# Detailed balance between multiphonon capture and emission

**Question.** A point defect captures a conduction electron and gives the released energy to lattice vibrations. The reverse process draws the energy for emission from the same vibrations.

(a) Relate the thermal vibrational weights of the two processes.
(b) Derive the emission rate $e_n$ from the capture coefficient $C_n$.
(c) Find the slope of $\ln(e_n/T^2)$ against $1/kT$ when capture is thermally activated.
(d) Evaluate the results for a model of the Z$_{1/2}$ carbon vacancy in 4H-SiC.

## Premises and conventions

1. The defect has an empty state and a filled state, which differ by one electron. Their electronic degeneracies are $g_e$ (empty) and $g_f$ (filled). All substates of one charge state have the same energy and the same vibrational potential.
2. The vibrations are harmonic. Both charge states have the same normal modes and the same frequencies $\omega_j$, but different equilibrium positions.
3. The energy $\Delta E>0$ is the zero-phonon energy of emission. It is the energy of the empty defect in its vibrational ground state plus an electron at the conduction-band edge $E_c$, minus the energy of the filled defect in its vibrational ground state. With the level $E_t$ defined as the zero-phonon energy of the filled defect minus that of the empty defect, $\Delta E=E_c-E_t$. It is taken as independent of temperature.
4. The coupling is weak, so Fermi's golden rule applies. The electronic matrix elements do not depend on the nuclear coordinates (Condon approximation).
5. Before each transition the vibrations are in thermal equilibrium at temperature $T$, and the electronic substates of the initial charge state are equally populated. We write $\beta=1/kT$.
6. The band electrons are in thermal equilibrium at the same $T$ and are nondegenerate. Their occupations follow Boltzmann's law, and the band states that receive emitted electrons are treated as empty.

A band state is labelled $k$, which includes spin, and its energy above $E_c$ is $\varepsilon_k\ge 0$. The crystal volume is $\Omega$. The rate $e_n$ is per filled defect, and $C_n n$ is the capture rate per empty defect at electron density $n$.

## Solution to (a): the vibrational weights

**Step 1. Definitions.** Let $\nu=(\nu_1,\nu_2,\dots)$ list the phonon numbers of the empty defect and $\mu=(\mu_1,\mu_2,\dots)$ those of the filled defect. Measured from the respective ground states, the vibrational energies are

$$\epsilon_\nu=\sum_j \nu_j\hbar\omega_j,\qquad \epsilon_\mu=\sum_j \mu_j\hbar\omega_j .$$

The zero-point energies are equal by premise 2 and cancel from every energy difference. The thermal probabilities are $p_\nu=e^{-\beta\epsilon_\nu}/Z$ and $p_\mu=e^{-\beta\epsilon_\mu}/Z$, with the same partition function $Z$ because the frequencies are the same.

Let $F_{\nu\mu}=|\langle\mu_f|\nu_e\rangle|^2$ be the squared overlap of the vibrational states. If capture releases the electronic energy $E$, energy conservation requires $E+\epsilon_\nu=\epsilon_\mu$. The thermal Franck–Condon weight of capture is therefore

$$W_{\rm cap}(E)=\sum_{\nu\mu}p_\nu F_{\nu\mu}\,\delta(E+\epsilon_\nu-\epsilon_\mu).$$

Emission that absorbs the same electronic energy $E$ runs from $\mu$ to $\nu$, with the weight

$$W_{\rm em}(E)=\sum_{\nu\mu}p_\mu F_{\nu\mu}\,\delta(E+\epsilon_\nu-\epsilon_\mu).$$

**Step 2. Ratio of the weights.** The delta function permits the replacement $\epsilon_\mu=\epsilon_\nu+E$ in the probability:

$$p_\mu=\frac{e^{-\beta(\epsilon_\nu+E)}}{Z}=e^{-\beta E}p_\nu .$$

The factor $e^{-\beta E}$ is common to all terms, so

$$W_{\rm em}(E)=e^{-\beta E}\,W_{\rm cap}(E).\tag{1}$$

**Step 3. One function for both directions.** Consider one mode with equilibrium positions $Q_e$ and $Q_f$ and real oscillator functions $\chi_n$. The overlap is

$$\langle m_f|n_e\rangle=\int\chi_m(Q-Q_f)\,\chi_n(Q-Q_e)\,dQ .$$

Substitute $Q\to Q_e+Q_f-Q$ and use the parity $\chi_n(-x)=(-1)^n\chi_n(x)$:

$$\langle m_f|n_e\rangle=(-1)^{m+n}\int\chi_m(Q-Q_e)\,\chi_n(Q-Q_f)\,dQ=(-1)^{m+n}\langle n_f|m_e\rangle .$$

The sign disappears on squaring. Multi-mode overlaps are products of such factors, hence $F_{\nu\mu}=F_{\mu\nu}$. Exchange the summation labels in $W_{\rm em}$:

$$W_{\rm em}(E)=\sum_{\nu\mu}p_\nu F_{\nu\mu}\,\delta(E+\epsilon_\mu-\epsilon_\nu)=W_{\rm cap}(-E).$$

The last equality uses $\delta(-x)=\delta(x)$. We can now write $W$ for $W_{\rm cap}$, and equation (1) becomes

$$\boxed{W(-E)=W(E)\,e^{-\beta E}}\tag{2}$$

Here a positive argument means energy given to the lattice, and a negative argument means energy taken from it. The delta functions are understood under the sum over band states, which becomes an integral for a large crystal.

## Solution to (b): from capture to emission

**Step 4. One band state.** Let $V_{ab,k}$ couple the empty substate $a$ plus an electron in $k$ to the filled substate $b$. Capture from $k$ releases $\Delta E+\varepsilon_k$. Averaging over initial substates and summing over final ones gives the capture rate for an occupied state $k$:

$$r_k=\frac{1}{g_e}\sum_{ab}\frac{2\pi}{\hbar}|V_{ab,k}|^2\,W(\Delta E+\varepsilon_k).$$

For emission into $k$, the average runs over the filled substates:

$$s_k=\frac{1}{g_f}\sum_{ab}\frac{2\pi}{\hbar}|V_{ab,k}|^2\,W(-\Delta E-\varepsilon_k).$$

The squared matrix elements agree because the coupling is Hermitian. Equation (2) then gives

$$s_k=\frac{g_e}{g_f}\,r_k\,e^{-\beta(\Delta E+\varepsilon_k)}.\tag{3}$$

**Step 5. Sum over the band.** Define the effective density of states

$$N_c=\frac1\Omega\sum_k e^{-\beta\varepsilon_k}.$$

The Boltzmann occupation that yields density $n$ is $f_k=(n/N_c)e^{-\beta\varepsilon_k}$. Setting $\sum_k f_kr_k=C_nn$ gives

$$C_n=\frac{1}{N_c}\sum_k r_k\,e^{-\beta\varepsilon_k}.\tag{4}$$

The total emission rate follows from (3):

$$e_n=\sum_k s_k=\frac{g_e}{g_f}\,e^{-\beta\Delta E}\sum_k r_k\,e^{-\beta\varepsilon_k}.$$

By (4), the remaining sum equals $C_nN_c$. Hence

$$\boxed{e_n=C_n\,N_c\,\frac{g_e}{g_f}\,e^{-\Delta E/kT}}\tag{5}$$

The kinetic energy $\varepsilon_k$ does not appear in the last exponential, because its Boltzmann factor is contained in the thermal average $C_n$.

**Step 6. Check against equilibrium statistics.** For chemical potential $\mu_{\rm F}$, the grand-canonical ratio of filled to empty defects is

$$\frac{N_f}{N_e}=\frac{g_f}{g_e}\,e^{(\mu_{\rm F}-E_t)/kT},$$

since the vibrational partition functions cancel. The electron density is $n=N_ce^{(\mu_{\rm F}-E_c)/kT}$. Insert both into the emission rate per volume:

$$e_nN_f=C_nN_c\,e^{-(E_c-E_t)/kT}\,e^{(\mu_{\rm F}-E_t)/kT}N_e=C_n\,n\,N_e .$$

Emission and capture balance, which confirms the position of the degeneracies in (5).

## Solution to (c): the Arrhenius slope

**Step 7. Temperature dependence of $N_c$.** Take an isotropic parabolic band with a single minimum and effective mass $m$. Including spin, its density of states per volume is

$$D(\varepsilon)=\frac{1}{2\pi^2}\left(\frac{2m}{\hbar^2}\right)^{3/2}\sqrt{\varepsilon}.$$

With $\int_0^\infty\sqrt\varepsilon\,e^{-\varepsilon/kT}d\varepsilon=\tfrac{\sqrt\pi}{2}(kT)^{3/2}$, we obtain

$$N_c=\int_0^\infty D(\varepsilon)\,e^{-\varepsilon/kT}d\varepsilon=2\left(\frac{mkT}{2\pi\hbar^2}\right)^{3/2}.\tag{6}$$

**Step 8. General slope.** Since $N_c\propto T^{3/2}$, equation (5) gives

$$\frac{e_n}{T^2}=\text{const}\times\frac{C_n}{\sqrt T}\,e^{-\beta\Delta E}.$$

Define the Arrhenius energy $E_A=-d\ln(e_n/T^2)/d\beta$. The arguments of logarithms are divided by fixed units, which leaves slopes unchanged. Differentiation yields

$$E_A=\Delta E-\frac{d\ln(C_n/\sqrt T)}{d\beta}.\tag{7}$$

**Step 9. Activated capture.** Let the capture coefficient in the temperature interval considered be

$$C_n=\sigma_\infty v_{\rm th}\,e^{-E_b/kT},\qquad v_{\rm th}=\sqrt{\frac{3kT}{m}},\tag{8}$$

with constant $\sigma_\infty$ and capture barrier $E_b$. Here $v_{\rm th}$ is the root-mean-square thermal speed. Then $\ln(C_n/\sqrt T)=\text{const}-\beta E_b$, and (7) becomes

$$\boxed{\frac{d\ln(e_n/T^2)}{d(1/kT)}=-(\Delta E+E_b)}\tag{9}$$

Multiplying (6) by $v_{\rm th}$ also fixes the prefactor:

$$e_n=\frac{g_e}{g_f}\,\sigma_\infty\,\Gamma\,T^2e^{-(\Delta E+E_b)/kT},\qquad \Gamma=\frac{2\sqrt3\,k^2m}{(2\pi)^{3/2}\hbar^3}.\tag{10}$$

The slope thus contains the barrier as well as the level depth. The intercept contains $(g_e/g_f)\sigma_\infty$, whereas the capture cross section at temperature $T$ is $\sigma(T)=C_n/v_{\rm th}=\sigma_\infty e^{-E_b/kT}$.

## Solution to (d): numerical illustration

**Model.** One one-electron step of the Z$_{1/2}$ carbon vacancy in 4H-SiC is represented by premises 1–6 and equations (6) and (8). The following parameters are assumed:

- level depth $\Delta E=$ 0.60 eV and capture barrier $E_b=$ 0.05 eV;
- limiting cross section $\sigma_\infty=$ 10⁻¹⁵ cm²;
- effective mass $m=$ 0.4 electron masses;
- degeneracies $g_e=$ 1 and $g_f=$ 2.

The results below belong to this model.

**Rates.** Equations (6), (8) and (5), applied in this order, give:

| $T$ (K) | $N_c$ (cm⁻³) | $C_n$ (cm³ s⁻¹) | $e_n$ (s⁻¹) |
|---|---|---|---|
| 280 | 5.72 × 10¹⁸ | 2.25 × 10⁻⁹ | 0.102 |
| 300 | 6.35 × 10¹⁸ | 2.67 × 10⁻⁹ | 0.706 |
| 320 | 6.99 × 10¹⁸ | 3.11 × 10⁻⁹ | 3.86 |

At 300 K the mean time before emission is $1/e_n=$ 1.42 s.

**Energy from emission.** Let $T_1$ and $T_3$ be the lowest and highest temperatures in the table, with $\beta_i=1/kT_i$. Equation (9) describes a straight line, so two points determine its slope:

$$E_A=\frac{1}{\beta_1-\beta_3}\ln\frac{e_n(T_3)/T_3^2}{e_n(T_1)/T_1^2}.$$

The emission rates give $E_A=$ 0.650 eV, which equals $\Delta E+E_b$.

How does the capture barrier change the Arrhenius slope when the level depth stays the same? The plot shows $e_n/T^2$, divided by its value at $T_3=$ 320 K, against $1/kT$ for barriers of zero, 0.05 eV and 0.20 eV, with $\Delta E=$ 0.60 eV held fixed. The lines start from a common point at $T_3$, and a higher barrier makes the line fall more steeply.

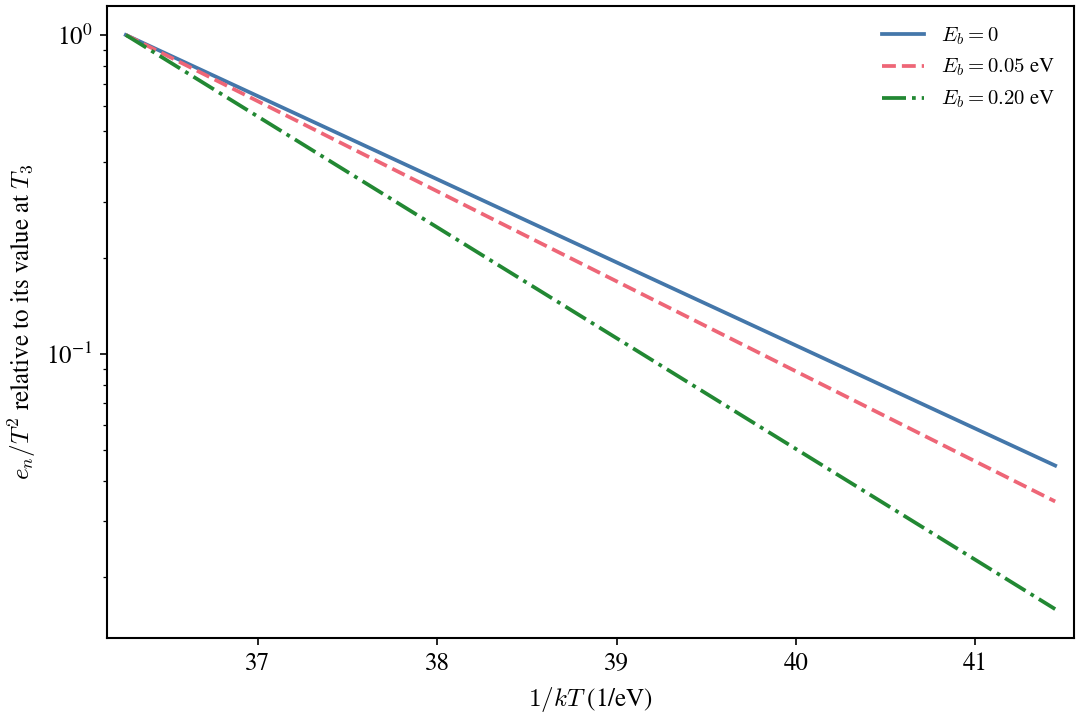

**Energy from capture.** Equation (8) likewise gives

$$E_b=\frac{1}{\beta_1-\beta_3}\ln\frac{C_n(T_3)/\sqrt{T_3}}{C_n(T_1)/\sqrt{T_1}}.$$

The capture coefficients give $E_b=$ 0.050 eV. Subtraction recovers the level depth, $\Delta E=E_A-E_b=$ 0.600 eV.

**Position in the gap.** Take the compiled band gap of 4H-SiC, $E_g=$ 3.26 eV (Deguchi 2016), as the temperature-independent gap of the model. The level then lies $E_g-\Delta E=$ 2.66 eV above the valence-band edge. Using $E_A$ in place of $\Delta E$ would put it at 2.61 eV, too low by the capture barrier.

**Cross sections.** The intercept in (10) corresponds to $(g_e/g_f)\sigma_\infty=$ 5.00 × 10⁻¹⁶ cm². The capture cross section at 300 K is $\sigma=$ 1.45 × 10⁻¹⁶ cm². Their ratio is $(g_e/g_f)e^{E_b/kT}=$ 3.46.